PHASE VARIANCE OF A WAVEGUIDE WITH CORRELATED WIDTH ERRORS

1. Statement

A single-mode waveguide of length L has a width error δ(z) with zero mean, variance s² and correlation exp(−|z − z′|/Lc). Let k₀ = 2π/λ₀ be the vacuum wavenumber and n_w = dn_eff/dw the slope of the effective index with width, taken at the design width. Under the premises of section 2, the variance V of the accumulated phase error is

V = 2 (k₀ n_w)² s² Lc² [L/Lc − 1 + exp(−L/Lc)].

Its two limiting forms are

V → (k₀ n_w s)² L² for L/Lc → 0,
V → 2 (k₀ n_w s)² Lc L for L/Lc → ∞.

The standard deviation of the phase therefore grows in proportion to L in a short guide and to √L in a long one. The two limiting forms are equal at L = 2Lc.

2. Premises and conventions

Phase. Fields vary as exp(−iωt), and a forward mode gains the phase +∫β dz, in radians. The opposite sign convention reverses the phase error and leaves its variance unchanged.

Width. The width is w(z) = w₀ + δ(z), where w₀ is the design width and w is the full distance between the two sidewalls. The quantity s is the standard deviation of this full width. If the two sidewalls have independent displacements, each with variance σ² and the same correlation function, then δ is the difference of the two displacements and s² = 2σ².

(P1) Local propagation. The mode follows the local width without reflection or coupling to other modes, so the total phase is k₀ ∫ n_eff(w(z)) dz, taken from 0 to L.

(P2) Linear index. Over the range of widths that occurs, n_eff(w₀ + δ) = n_eff(w₀) + n_w δ, with n_w constant along the guide.

(P3) Statistics. Angle brackets denote the mean over an ensemble of guides with the same design. The error satisfies

⟨δ(z)⟩ = 0,
⟨δ(z) δ(z′)⟩ = s² exp(−|z − z′|/Lc), with Lc > 0.

The function δ is jointly measurable in position and realisation, so that its integrals along the guide are defined as random variables.

No form of the probability distribution is assumed for V itself. A Gaussian distribution enters in section 6, where it is stated as a further premise.

Two abbreviations are used below: G = k₀ n_w, the phase per unit length and per unit width error, and x = L/Lc, the length in units of the correlation length. With

F(x) = 2 [x − 1 + exp(−x)],

the statement reads V = G² s² Lc² F(x).

3. Proof

Step 1: the phase error. By P1 and P2 the total phase is

k₀ n_eff(w₀) L + k₀ n_w ∫₀ᴸ δ(z) dz.

The first term is the design phase and is the same in every realisation. The phase error is the second term,

Δφ = G ∫₀ᴸ δ(z) dz.

Step 2: mean and variance. The Cauchy–Schwarz inequality gives ⟨|δ(z) δ(z′)|⟩ ≤ s². The integral of this mean over the square 0 < z, z′ < L is at most s²L², which is finite. Fubini's theorem then permits the ensemble mean to be taken inside the integrals. The mean phase error is zero because ⟨δ⟩ = 0, and the variance is

V = ⟨Δφ²⟩ = G² ∫₀ᴸ ∫₀ᴸ ⟨δ(z) δ(z′)⟩ dz′ dz
= G² s² ∫₀ᴸ ∫₀ᴸ exp(−|z − z′|/Lc) dz′ dz.

Step 3: removal of the absolute value. The integrand is unchanged when z and z′ are exchanged. The diagonal z = z′ divides the square into two triangles, which this exchange maps onto each other, so they contribute equally. In the triangle z′ < z the absolute value is z − z′, and hence

V = 2 G² s² ∫₀ᴸ [ ∫₀ᶻ exp(−(z − z′)/Lc) dz′ ] dz.

Step 4: the inner integral. With u = z − z′, the limits z′ = 0 and z′ = z become u = z and u = 0. The sign from dz′ = −du restores the ascending order of the limits:

∫₀ᶻ exp(−u/Lc) du = Lc [1 − exp(−z/Lc)].

Step 5: the outer integral. Integration over z gives

∫₀ᴸ Lc [1 − exp(−z/Lc)] dz
= Lc L − Lc² [1 − exp(−L/Lc)]
= Lc² [L/Lc − 1 + exp(−L/Lc)].

Multiplication by 2G²s² gives

V = 2 (k₀ n_w)² s² Lc² [L/Lc − 1 + exp(−L/Lc)],

which is the stated result.

4. Growth with length

Bounds for a short guide. The function F obeys F(0) = 0, F′(0) = 0 and F″(x) = 2 exp(−x). For u > 0 the exponential satisfies 1 − u < exp(−u) < 1. Doubling these inequalities and integrating twice from zero gives, for x > 0,

x² − x³/3 < F(x) < x².

Division by x² shows that F/x² → 1 as x → 0. This is the quadratic limit V → G²s²L². The upper bound also states that V is less than G²s²L² at every nonzero length. The value G²s²L² belongs to a width error that is constant along the guide, so a finite correlation length lowers the phase variance at fixed s.

Bounds for a long guide. Since F(x) = 2x − 2[1 − exp(−x)] and the last bracket lies between 0 and 1 for x > 0,

2x − 2 < F(x) < 2x.

Division by 2x shows that F/(2x) → 1 as x → ∞. This is the linear limit V → 2G²s²Lc L.

The passage from the quadratic to the linear limit is shown in the plot of F(x) = V/(G s Lc)² against x = L/Lc, together with the two limiting forms x² and 2x. The full result stays below both forms and approaches x² in short guides and 2x in long ones. At their crossing, L = 2Lc, it is 0.568 of their common value.

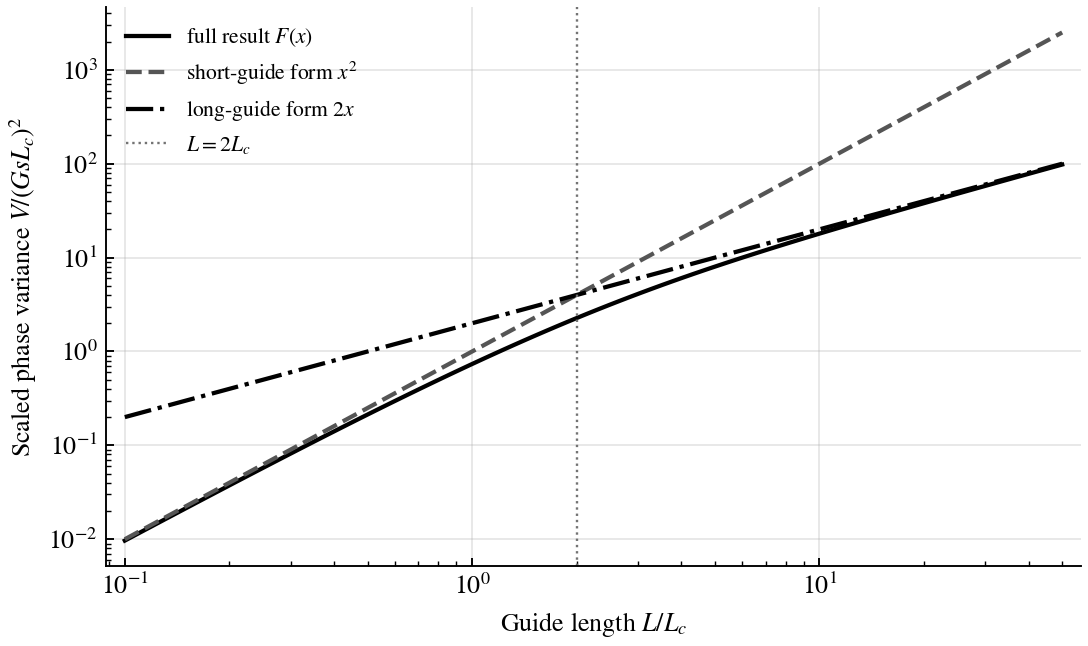

Local exponent. The power of L with which V grows at a given length is

p = d ln V / d ln L = x [1 − exp(−x)] / [x − 1 + exp(−x)].

It lies between 1 and 2 for every x > 0. The denominator is F/2. It is positive because F vanishes at zero and F′ = 2[1 − exp(−x)] is positive for x > 0.

The condition p > 1 is equivalent to (1 + x) exp(−x) < 1, which follows from exp(x) > 1 + x.

The condition p < 2 is equivalent to g(x) > 0 with g(x) = x − 2 + (x + 2) exp(−x). Here g(0) = 0 and g′(x) = 1 − (1 + x) exp(−x), which is positive by the previous inequality. Hence g(x) > 0.

Effective number of sections. Define M = x²/F(x). Then

V = (G s L)² / M.

For a long guide M approaches L/(2Lc). The guide then has the phase variance of L/(2Lc) mutually independent sections, each of length 2Lc and each with a constant width error: every section contributes (2GsLc)², and the sum is 2G²s²Lc L.

The same number describes the average width error, δ̄ = (1/L) ∫₀ᴸ δ dz. Since Δφ = G L δ̄, the standard deviation of δ̄ is s/√M.

5. Sampled width errors

A numerical model replaces the continuous error by N samples with spacing a = L/N, taken at the centres of N equal sections. Let r = exp(−a/Lc). A sequence with the required covariance is generated by

δ_(j+1) = r δ_j + s √(1 − r²) ξ_j.

The first sample has zero mean and variance s². The numbers ξ_j have zero mean and unit variance, and are independent of one another and of the first sample.

If δ_j has variance s², the next sample has variance r²s² + (1 − r²)s² = s², so the variance is preserved. Multiplying the recursion by an earlier sample and averaging removes the noise term and multiplies the covariance by r. The covariance of samples m places apart is therefore s² r^m = s² exp(−ma/Lc), as P3 requires.

The sampled phase error is G a Σ δ_j. A separation of m places occurs N − m times on each side of the diagonal of the covariance matrix, so the variance is

V_N = G² s² a² [N + 2 Σ (N − m) r^m], with m from 1 to N − 1.

The sum can be arranged as partial geometric sums. The term r^m appears in the partial sum r + r² + … + r^j for j = m, …, N − 1, which is N − m times. Each partial sum equals r(1 − r^j)/(1 − r). This expression vanishes at j = 0, so j may run from 0 to N − 1:

Σ (N − m) r^m = [r/(1 − r)] [N − (1 − r^N)/(1 − r)].

Substitution gives

V_N = G² s² a² [N (1 + r)/(1 − r) − 2r (1 − r^N)/(1 − r)²].

To compare this with V, put q = a/Lc. Then N = x/q, r^N = exp(−x), (1 + r)/(1 − r) = coth(q/2) and 2r/(1 − r)² = 1/[2 sinh²(q/2)]. The variance becomes

V_N = G² s² Lc² { x q coth(q/2) − [1 − exp(−x)] q²/[2 sinh²(q/2)] }.

For small q, the power series of the hyperbolic functions give

q coth(q/2) = 2 + q²/6 + O(q⁴),
q²/[2 sinh²(q/2)] = 2 − q²/6 + O(q⁴).

Insertion yields

V_N = V + G² s² a² [x + 1 − exp(−x)]/6 + O(a⁴)

at fixed L and Lc. The sampled variance converges to V, and its leading step error is positive and proportional to a².

6. Effect on the mean field and on interference

Two arms. The interference of two guides depends on the difference of their phases. If their width errors are uncorrelated with each other, the covariance of the two phase errors is zero, and the variance of the difference is V₁ + V₂. For equal lengths and equal statistics it is twice V.

Gaussian errors. Add the premise that δ(z) is a Gaussian process. The phase error is the mean-square limit of Riemann sums, because the covariance is continuous. Each sum is a linear combination of jointly Gaussian variables and is itself Gaussian. A mean-square limit of Gaussian variables is Gaussian, so Δφ is Gaussian with mean zero and variance V.

The mean field factor follows by completing the square in the Gaussian integral:

⟨exp(iΔφ)⟩ = (2πV)^(−1/2) ∫ exp(iy − (1/2) y²/V) dy = exp(−V/2),

with y over the real line. The exponent equals −(1/2) (y − iV)²/V − V/2, and the shifted Gaussian integrates to (2πV)^(1/2). The squared magnitude of the ensemble-mean field, relative to a guide without errors, is exp(−V).

7. Illustration: a silicon nitride arm of an arrayed-waveguide grating

The arm has length L = 5 mm and carries light of vacuum wavelength λ₀ = 1550 nm. The model parameters are assumed: an index slope n_w = 0.0001 per nm, a width standard deviation s = 1 nm and a correlation length Lc = 0.1 mm. The results below belong to this model arm.

The wavenumber is k₀ = 4050 mm⁻¹. The phase sensitivity is G = k₀ n_w = 0.405 rad per nm of width error and per mm of length. The length ratio is x = L/Lc = 50.

Insertion into the result gives

V = 2 G² s² Lc² [x − 1 + exp(−x)] = 0.161 rad²,

and a standard deviation √V = 0.401 rad.

The comparison with the two limiting forms is as follows.

Constant width error along the arm, G s L: 2.03 rad.
Long-guide form, G s √(2Lc L): 0.405 rad.
Full result: 0.401 rad.

The long-guide variance exceeds the full variance by 2.04 percent, and the local growth exponent is p = 1.02. The arm is thus in the regime of nearly linear variance growth. Its effective number of sections is M = 25.5, and the width error averaged along the arm has a standard deviation of 0.198 nm.

For two such arms of equal length with mutually uncorrelated errors, the phase difference has a standard deviation of 0.568 rad. With Gaussian errors, the squared magnitude of the ensemble-mean field of one arm is exp(−V) = 0.851 of its error-free value.

A sampled model with spacing a = 0.025 mm uses 200 sections. Its variance V_N exceeds V by 0.542 percent.